# Pirani wire heat loss and its pressure range: margin comments

**The result.** A wire of radius $r$ and length $L$ lies on the axis of a tube of radius $R$, whose wall is at temperature $T$. A stretch of wire at temperature $T_w$ loses to the gas, per unit length,

$$P'=\frac{2\pi r\Lambda\,p\,(T_w-T)}{1+p/p_{1/2}},\qquad \Lambda=a\,\frac{\gamma+1}{\gamma-1}\sqrt{\frac{k}{8\pi mT}},\qquad p_{1/2}=\frac{\kappa}{r\Lambda\ln(R/r)} .$$

Here $p$ is the gas pressure, $m$ the molecular mass, $\gamma=c_p/c_v$, $\kappa$ the thermal conductivity of the gas, $k$ Boltzmann's constant and $a$ the accommodation coefficient of the wire. Radiation and conduction into the wire's ends leave a loss that remains as $p\to0$, and this sets the lower end of the range.

**Premises.**

- The gas is ideal, has no bulk flow, and has constant heat capacities and uniform pressure.
- The tube wall re-emits molecules diffusely and fully accommodated to $T$. In the continuum part, the gas touching the wall is at $T$.
- $\kappa$ is constant, and heat crosses the gas radially.
- The temperature excess is small enough to keep terms of first order in $(T_w-T)/T$ where comment 4 says so.

## 1. At "molecules strike the wire": how many, and from where?

In the free-molecular limit molecules do not meet one another. The wire is convex, so each molecule that strikes it has come straight from the tube wall and belongs to a Maxwell distribution at $T$. With $n=p/kT$ and $v$ the velocity component towards the surface, the number arriving per area and time is

$$\Gamma=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v\,e^{-mv^2/2kT}\,dv=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .$$

## 2. At "each carries its energy": why $2kT$ and not $\tfrac32kT$?

Fast molecules arrive more often, so the average over arrivals carries an extra weight $v$. For the normal component this gives

$$\frac{\int_0^\infty \tfrac12mv^2\,v\,e^{-mv^2/2kT}dv}{\int_0^\infty v\,e^{-mv^2/2kT}dv}=kT .$$

The two tangential components are not weighted and give $\tfrac12kT$ each. The translational energy per arrival is therefore $2kT$.

Internal energy is independent of velocity, so it keeps its ordinary mean. Since $c_v=k/(\gamma-1)$ per molecule, of which $\tfrac32k$ is translational, that mean is $\left(\frac1{\gamma-1}-\frac32\right)kT$. The sum is

$$\left(2+\frac1{\gamma-1}-\frac32\right)kT=\frac{\gamma+1}{2(\gamma-1)}\,kT .$$

This is where the factor $\gamma+1$ comes from.

## 3. At "the loss per area": what does $a$ multiply?

In the steady state as many molecules leave the wire as arrive. If they left fully accommodated, each would carry the energy of comment 2 with $T_w$ in place of $T$. The coefficient $a$ is defined as the actual net energy transfer divided by this full transfer, with one value for translational and internal energy. Hence

$$q=a\,\Gamma\,\frac{\gamma+1}{2(\gamma-1)}\,k(T_w-T)=\Lambda\,p\,(T_w-T),$$

because $\frac{k}{2\sqrt{2\pi mkT}}=\sqrt{\frac{k}{8\pi mT}}$. The $T$ under the root belongs to the arriving gas. This step does not need a small temperature excess.

## 4. At "in series with the continuum loss": which temperature sits between?

Let $T_g$ be the temperature of the gas arriving at the wire. The series model rests on two closing premises: the arriving molecules are Maxwellian at $T_g$, and Fourier's law holds from $r$ to $R$.

The first premise gives a flux proportional to $(T_w-T_g)/\sqrt{T_g}$. Writing $T$ for $T_g$ under the root changes this by terms of second order in the excess, which are dropped. Then

$$P'=2\pi r\Lambda p\,(T_w-T_g).$$

In the gas, the same $P'$ crosses every cylinder of radius $s$, so $P'=-2\pi s\kappa\,dT/ds$. Integrating from $r$ to $R$,

$$T_g-T=\frac{P'}{2\pi\kappa}\int_r^R\frac{ds}{s}=\frac{P'\ln(R/r)}{2\pi\kappa}.$$

Adding the two temperature drops eliminates $T_g$:

$$T_w-T=P'\left[\frac1{2\pi r\Lambda p}+\frac{\ln(R/r)}{2\pi\kappa}\right].$$

Solving for $P'$ gives the stated result. As $p\to0$, $T_g\to T$ and comment 3 returns. As $p\to\infty$, $T_g\to T_w$ and $P'\to2\pi\kappa(T_w-T)/\ln(R/r)$. At $p=p_{1/2}$ the loss is half this limit, and $T_g$ lies midway between $T$ and $T_w$.

## 5. At "the wire temperature": which one, if the ends are cold?

Let $\theta(x)=T_w(x)-T$, with $\theta(\pm L/2)=0$. The wire has thermal conductivity $k_w$ and cross-section $A=\pi r^2$, and is heated by a uniform power $w$ per length. The control circuit holds the mean excess $\bar\theta$ fixed.

The sideways loss per length is $G\theta$, with $G=G_g+G_r$ and

$$G_g=\frac{2\pi r\Lambda p}{1+p/p_{1/2}},\qquad G_r=2\pi r\,\varepsilon\sigma\,\frac{(T+\bar\theta)^4-T^4}{\bar\theta}.$$

Here $\varepsilon$ is the wire's emissivity, $\sigma$ the Stefan–Boltzmann constant, and the tube wall is taken as black. The radiation law has been replaced by its chord between $T$ and $T+\bar\theta$, a further premise that makes the heat balance linear:

$$k_wA\,\theta''-G\theta+w=0 .$$

With $\beta^2=G/(k_wA)$ and $u=\beta L/2$, the solution that vanishes at both ends, and its mean, are

$$\theta=\frac wG\left[1-\frac{\cosh\beta x}{\cosh u}\right],\qquad \bar\theta=\frac wG\left[1-\frac{\tanh u}{u}\right].$$

The total power $P=wL$ at fixed $\bar\theta$ is therefore

$$P=\frac{GL\,\bar\theta}{1-\tanh u/u}=\frac{4k_wA}{L}\,\bar\theta\,\frac{u^3}{u-\tanh u}.$$

## 6. At "end conduction and radiation fix the lower limit": what exactly is added?

For small $u$, $u-\tanh u=\frac{u^3}{3}-\frac{2u^5}{15}+\dots$, so

$$\frac{u^3}{u-\tanh u}=3+\frac65u^2+\dots$$

Inserting $u^2=GL^2/(4k_wA)$ gives

$$P\simeq\bar\theta\left[\frac{12k_wA}{L}+\frac65\,GL\right].$$

The first term is the end loss at $G=0$. Of the second, $GL\bar\theta$ is the sideways loss, the integral of $G\theta$ over the wire, and the remaining $\frac15GL\bar\theta$ is additional end loss. For $p\ll p_{1/2}$, where $G_g\simeq2\pi r\Lambda p$, this becomes

$$P\simeq\frac65L\,\bar\theta\,2\pi r\Lambda\,(p+p_0),\qquad p_0=\frac{\varepsilon\sigma[(T+\bar\theta)^4-T^4]}{\Lambda\bar\theta}+\frac{5k_wr}{\Lambda L^2}.$$

At $p=p_0$ the gas doubles the power drawn in vacuum. A longer or thinner wire lowers the second term of $p_0$ and leaves the first unchanged.

## 7. At "the pressure range": a range of what?

Let $S=d\ln P/d\ln p$ at fixed $\bar\theta$. A small relative error $\delta$ in $P$ becomes a relative error $\delta/S$ in $p$, so a smallest acceptable slope $s$ defines the range.

- **Low end.** Comment 6 gives $S=p/(p+p_0)$.
- **High end.** For $u\gg1$ and $G_r\ll G_g$, $P\simeq G_gL\bar\theta$, so $S=1/(1+p/p_{1/2})$.

Setting $S=s$ at each end, with $p_0\ll p_{1/2}$,

$$p_{\rm lo}=\frac{s}{1-s}\,p_0,\qquad p_{\rm hi}=\frac{1-s}{s}\,p_{1/2}.$$

## 8. With numbers: a platinum filament in H₂

**Given.** $r$ = 0.01 mm, $R$ = 10 mm, $L$ = 50 mm, $T$ = 300 K, $\bar\theta$ = 30 K, $m$ = 2.016 amu and $s$ = 0.1.

**Assumed parameters of the model.** For the gas, $\gamma$ = 1.4 (two classical rotational degrees of freedom) and $\kappa$ = 0.18 W/(m K). For the filament, $a$ = 0.3, $\varepsilon$ = 0.1 and $k_w$ = 70 W/(m K). The results below belong to this model.

**Fixed radius.** The compiled linear expansion of platinum is 8.8 ppm/K at 293 K (Kaye and Laby Online). Held constant over the mean excess, it enlarges $r$ by a fraction of 2.64 × 10⁻⁴, so the value of $r$ at $T$ is kept.

**Gas loss.** $\Lambda$ = 1.33 W/(m² K Pa), which gives $p_{1/2}$ = 1960 Pa.

**Background.** Radiation contributes 0.534 Pa to $p_0$ and end conduction 1.05 Pa, together $p_0$ = 1.59 Pa. End conduction is the larger part. By the full formula of comment 5, the filament draws 0.238 mW in vacuum and 249 mW in the limit $p\gg p_{1/2}$.

**Range.** The closed forms give $p_{\rm lo}$ = 0.176 Pa and $p_{\rm hi}$ = 1.76 × 10⁴ Pa. Solving $S=s$ with the full formula for $P$ gives 0.178 Pa and 1.75 × 10⁴ Pa.

Pressure $p$ is varied in the plot of the total power $P$ from the full formula, for this filament and tube with $T$ = 300 K and $\bar\theta$ = 30 K held fixed. The curve flattens towards the vacuum loss on the left and towards the continuum limit on the right. The vertical lines mark the two pressures at which its logarithmic slope $S$ has fallen to $s$ = 0.1; between them the gauge is usable by this criterion.

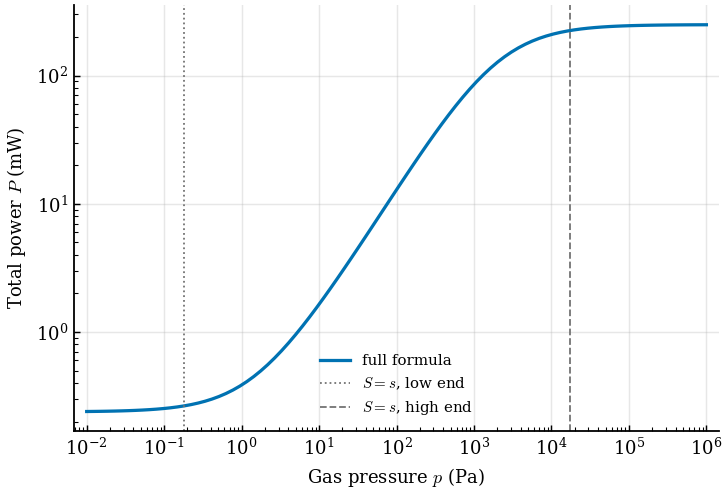

